# How the image responds when one mask edge fragment moves

**Premises.** Light is scalar and monochromatic, with wavelength $\lambda$. The mask is a thin screen with a piecewise constant complex amplitude transmission $m(\mathbf r)$, where $\mathbf r=(x,y)$ and all lengths are at wafer scale. A spatial frequency $\mathbf f$ stands for the wave $\exp(2\pi i\,\mathbf f\cdot\mathbf r)$. The lens is in focus and free of aberrations: its pupil function $P(\mathbf f)$ is 1 for $|\mathbf f|\le f_c=\mathrm{NA}/\lambda$ and 0 elsewhere, NA being the numerical aperture.

The source is a finite set of mutually incoherent plane waves. Their frequencies $\mathbf f_k$ lie inside the pupil, and their positive weights $L_k$ add up to 1. An overbar denotes the complex conjugate.

## Problem 1. The image as a sum of coherent images

Write the intensity in terms of fields that are linear in the mask transmission.

**Solution.** The amplitude response of the lens to a point is the inverse Fourier transform of the pupil,

$$h(r)=\int P(\mathbf f)\exp(2\pi i\,\mathbf f\cdot\mathbf r)\,d^2f=\frac{f_c\,J_1(2\pi f_c r)}{r},$$

where $r=|\mathbf r|$ and $J_1$ is the Bessel function of order 1. Wave $k$ leaves the mask as $m(\mathbf r')\exp(2\pi i\,\mathbf f_k\cdot\mathbf r')$, and the lens convolves this with $h$.

*Predict: can the tilt of the wave be moved from the mask into the kernel?*

It can. Write $\mathbf r'=\mathbf r-(\mathbf r-\mathbf r')$ in the exponential. The field at the wafer becomes the phase factor $\exp(2\pi i\,\mathbf f_k\cdot\mathbf r)$ times

$$E_k(\mathbf r)=\int h_k(\mathbf r-\mathbf r')\,m(\mathbf r')\,d^2r',\qquad h_k(\mathbf r)=h(r)\exp(-2\pi i\,\mathbf f_k\cdot\mathbf r).\tag{1}$$

The phase factor drops out of the modulus, and incoherent waves add in intensity:

$$I(\mathbf r)=\sum_k L_k\,|E_k(\mathbf r)|^2.\tag{2}$$

The spectrum of $h_k$ is $P(\mathbf f+\mathbf f_k)$. A clear mask, $m=1$, therefore gives $E_k=P(\mathbf f_k)=1$ and $I=1$, which fixes the unit of intensity.

## Problem 2. The field of a moved fragment

A feature has transmission $t_{\rm in}$ and its surroundings have $t_{\rm out}$. A fragment $F$ is a straight piece of its edge, of length $\ell$, with points $\mathbf s$ and outward unit normal $\mathbf n$. Move it by $e\,\mathbf n$, without reaching another edge, and find $dE_k/de$ at $e=0$.

**Solution.** For $e>0$ the feature gains the strip of points $\mathbf s+u\mathbf n$ with $0<u<e$.

*Predict: by how much does the transmission change in the strip?*

The strip had $t_{\rm out}$ and now has $t_{\rm in}$, so the change is the amplitude step

$$D=t_{\rm in}-t_{\rm out}.$$

Equation (1) is linear in $m$, so the field changes by

$$\Delta E_k=D\int_0^e du\int_F h_k(\mathbf r-\mathbf s-u\mathbf n)\,ds,\tag{3}$$

where $ds$ is arc length. For $e<0$ the feature loses a strip, in which $m$ changes by $-D$. The reversed limits supply that sign, so (3) covers both directions. Differentiating with respect to the upper limit gives

$$\left.\frac{dE_k}{de}\right|_{e=0}=D\,H_k(\mathbf r),\qquad H_k(\mathbf r)=\int_F h_k(\mathbf r-\mathbf s)\,ds.\tag{4}$$

To bound the remainder, note that the spectrum of $h_k$ fills a disc of area $\pi f_c^2$ on which $|\mathbf f|\le 2f_c$. A derivative along $\mathbf n$ multiplies the spectrum by $2\pi i\,\mathbf f\cdot\mathbf n$, so its modulus is at most $4\pi^2f_c^3$. The integrand of (3) thus differs from its value at $u=0$ by at most $4\pi^2f_c^3|u|$. Integration over the strip yields

$$|\Delta E_k-eDH_k|\le 2\pi^2f_c^3\,|D|\,\ell\,e^2.\tag{5}$$

## Problem 3. The sensitivity of the intensity

Find $S=dI/de$ at $e=0$.

**Solution.** Insert $E_k+\Delta E_k$ into (2) and subtract the original image:

$$\Delta I=2\,\mathrm{Re}\sum_k L_k\,\overline{E_k}\,\Delta E_k+\sum_k L_k\,|\Delta E_k|^2.$$

*Predict: which sum survives division by $e$ as $e\to0$?*

By (5), $\Delta E_k=eDH_k+O(e^2)$. The second sum, which is the image of the strip by itself, is of order $e^2$ and drops out. The first sum is the interference of the strip with the field already present, and it leaves

$$\boxed{S(\mathbf r)=2\,\mathrm{Re}\sum_k L_k\,\overline{E_k(\mathbf r)}\;D\,H_k(\mathbf r)}\tag{6}$$

Both $E_k$ and $H_k$ refer to the mask before the move. The kernel is an inverse area, so $H_k$ and $S$ are inverse lengths.

At a point where $I=0$, every $E_k$ vanishes and so does $S$. When several fragments move by amounts $e_j$, their strips add, apart from corner patches whose area is of second order in the moves. Hence $\Delta I=\sum_j S_je_j$ to first order, with the same fields $E_k$ in every $S_j$.

## Problem 4. From intensity to the printed edge

Define the printed edge as the contour $I=I_{\rm th}$ for a fixed threshold $I_{\rm th}$. It crosses a measuring line parallel to the $x$ axis at $x_c$, where $\partial I/\partial x\ne0$. Find the gain $M=dx_c/de$.

**Solution.** By the implicit function theorem, the crossing follows the move so that $I(x_c(e);e)=I_{\rm th}$.

*Predict: if the image brightens toward larger $x$ and the move darkens it, which way does the crossing go?*

Differentiation gives $(\partial I/\partial x)\,M+S=0$, so

$$M=-\frac{S}{\partial I/\partial x}\quad\text{at the crossing}.\tag{7}$$

With a positive slope and $S<0$ the gain is positive: the crossing goes toward larger $x$. To first order, a printed edge that lies at a distance $\delta$ beyond its target is brought back by the move $e=-\delta/M$, provided $M\ne0$.

## Problem 5. A line under four source points

An infinite line occupies $|x|<w/2$ in a clear field, so $t_{\rm out}=1$. Let $D$ be real. The source has four waves $\mathbf f_k=(\pm q,\pm q)$ of weight $1/4$, with $\sqrt2\,q<f_c$. Cut the right edge into fragments of length $\ell$ centred at $y=j\ell$, with integer $j$. Find $S_j$ at the point $(x,0)$, and find the image slope there.

**Solution.** Integrating $h_k$ over $y$ selects the part of its spectrum with $f_y=0$. This is the chord $|f_x+f_{kx}|\le b$, where $b=\sqrt{f_c^2-q^2}$. For $f_{kx}=+q$ its inverse transform is

$$g(x)=\exp(-2\pi iqx)\,\frac{\sin 2\pi bx}{\pi x}.$$

The mask equals 1 everywhere plus $D$ inside the line, so these two waves give the field

$$E(x)=1+D\int_{x-w/2}^{x+w/2}g(u)\,du.\tag{8}$$

The two waves with $f_{kx}=-q$ give $\overline E$. Therefore $I=|E|^2$.

With $X=x-w/2$, the line integral (4) over fragment $j$ is

$$H_{kj}=\exp(-2\pi if_{kx}X)\int_{(j-1/2)\ell}^{(j+1/2)\ell}h\!\left(\sqrt{X^2+y^2}\right)\exp(2\pi if_{ky}y)\,dy.$$

*Predict: what remains of the last exponential after the sum over the source?*

The field does not depend on the sign of $f_{ky}$, so the two signs average to a cosine. The two signs of $f_{kx}$ then give complex conjugate terms with equal real parts. Equation (6) becomes

$$S_j=2D\,\mathrm{Re}\!\left[\overline E\exp(-2\pi iqX)\right]A_j(X),\tag{9}$$

$$A_j(X)=\int_{(j-1/2)\ell}^{(j+1/2)\ell}h\!\left(\sqrt{X^2+y^2}\right)\cos(2\pi qy)\,dy.$$

The integrand is even in $y$, so $S_{-j}=S_j$. The sum of all $A_j$ is the integral over all $y$, namely $\sin(2\pi bX)/(\pi X)$. The sensitivities to outward moves of the whole right edge and, by the same argument, the whole left edge are thus

$$S_R=2D\,\mathrm{Re}\!\left[\overline E\,g(x-w/2)\right],\qquad S_L=2D\,\mathrm{Re}\!\left[\overline E\,g(x+w/2)\right].$$

*Predict: what happens if the right edge moves outward and the left edge inward by the same $e$?*

The line is translated by $e$, and its image becomes $I(x-e)$. This requires

$$\frac{\partial I}{\partial x}=S_L-S_R.\tag{10}$$

Differentiating (8) gives $dE/dx=D\,[g(x+w/2)-g(x-w/2)]$, which leads to (10) directly and confirms the sign and the factor 2 in (6).

## Problem 6. An attenuated phase-shifting KrF mask

The line is now an attenuated shifter with intensity transmission $T$ = 0.06, that is 6 percent, and a phase of $\pi$ relative to the clear field. The fragments are 80 nm long. The model has these assumed parameters:

- a KrF exposure wavelength of 248 nm and NA = 0.7;
- source points with $q/f_c$ = 0.4;
- a line width $w$ = 160 nm;
- a threshold $I_{\rm th}$ = 0.25.

Find the sensitivities and gains at the right printed edge on $y=0$. Then move fragment 0 so as to bring that edge to the target $x=w/2$, and check the move with the full strip integral.

**Solution.**

*Predict: is the size of the step $D$ below or above 1?*

It is above 1, because the phase shift makes the amplitude in the line negative: $t_{\rm in}=-\sqrt T$. Thus $D=-\sqrt T-1$ = −1.245.

Equation (8) gives the intensity 0.2357 at the target, which is below the threshold. Solving $|E|^2=I_{\rm th}$ near this edge gives $x_c$ = 82.71 nm, so the printed edge lies $\delta$ = 2.71 nm outside the target. At $x_c$ the field $E$ has real part 0.401 and imaginary part 0.299, and the real part of the bracket in (9) is 0.395. The slope from (10) is 0.00535 per nm.

Equations (9) and (7) then give the model's values:

| Part moved | $A_j$ or their sum (1/nm) | Sensitivity (1/nm) | Gain |
|---|---|---|---|
| Fragment 0 | 0.00193 | −0.00190 | 0.356 |
| Fragment 1 or −1 | 0.00128 | −0.00126 | 0.236 |
| Fragment 2 or −2 | 2.79 × 10⁻⁴ | −2.74 × 10⁻⁴ | 0.0513 |
| Whole right edge | 0.00517 | −0.00509 | 0.952 |

All the listed sensitivities are negative: an outward move darkens the point and widens the printed line. Fragment 0 supplies less than half of the gain of the whole edge, and its two nearest neighbours together supply more than it does.

The plot below shows the gain $M_0$ of fragment 0, from (9) and (7), against its length $\ell$, with the line width, the optics and the threshold held fixed. The gain at first grows in proportion to $\ell$, passes 0.356 at the 80 nm used here, and is close to the whole-edge value of 0.952 once $\ell$ reaches $\lambda/\mathrm{NA}$ = 354 nm. For longer fragments it oscillates slightly about that value, because the integrand of $A_0$ changes sign along the edge.

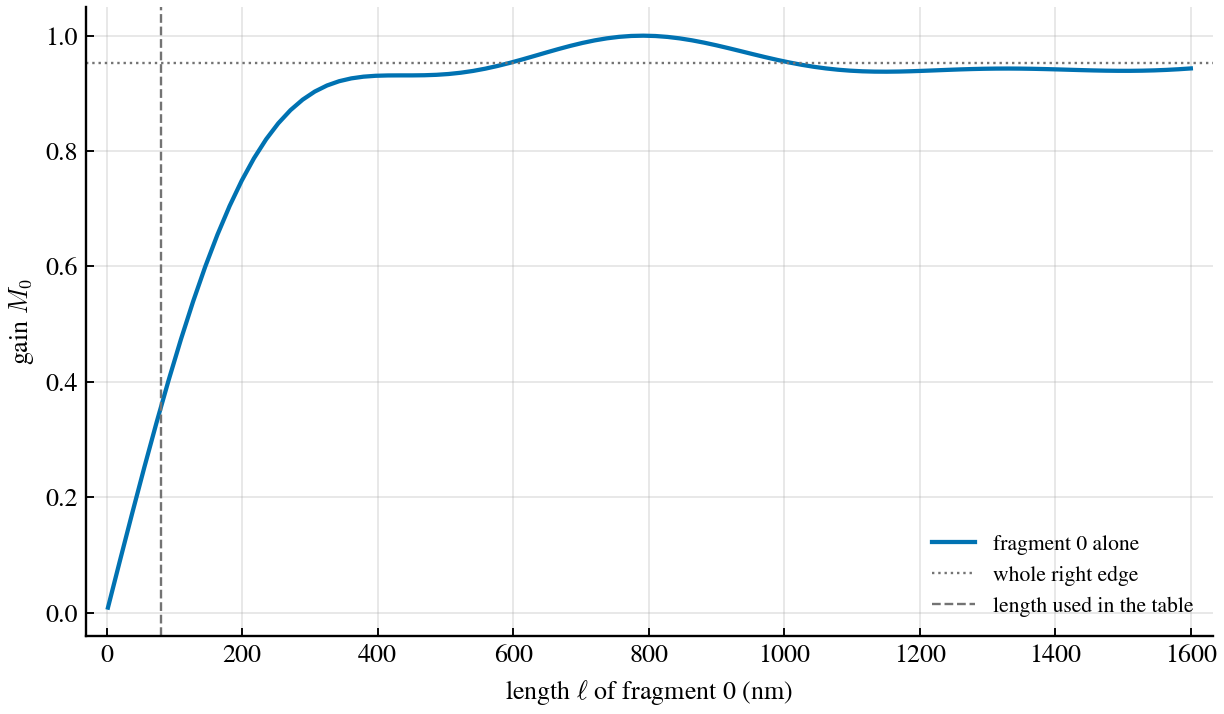

*Predict: must fragment 0 move inward or outward, and by more or less than $\delta$?*

Its gain is positive and below 1, so it must move inward by more than $\delta$. The first-order move is $e=-\delta/M_0$ = −7.61 nm, where $M_0$ is the gain of fragment 0.

For the check, fragment 0 is symmetric about $y=0$, so both signs of $f_{ky}$ give the same strip field. For $f_{kx}=+q$, equation (3) reads

$$\Delta E=D\int_0^e\exp[-2\pi iq(X-u)]\,A_0(X-u)\,du,$$

and the other two waves give its conjugate. The new intensity is $|E+\Delta E|^2$. At the target, $X=0$, it is 0.2498, against 0.2357 before the move and a threshold of 0.25. The single move computed from (6) removes more than nine tenths of the intensity error at the target.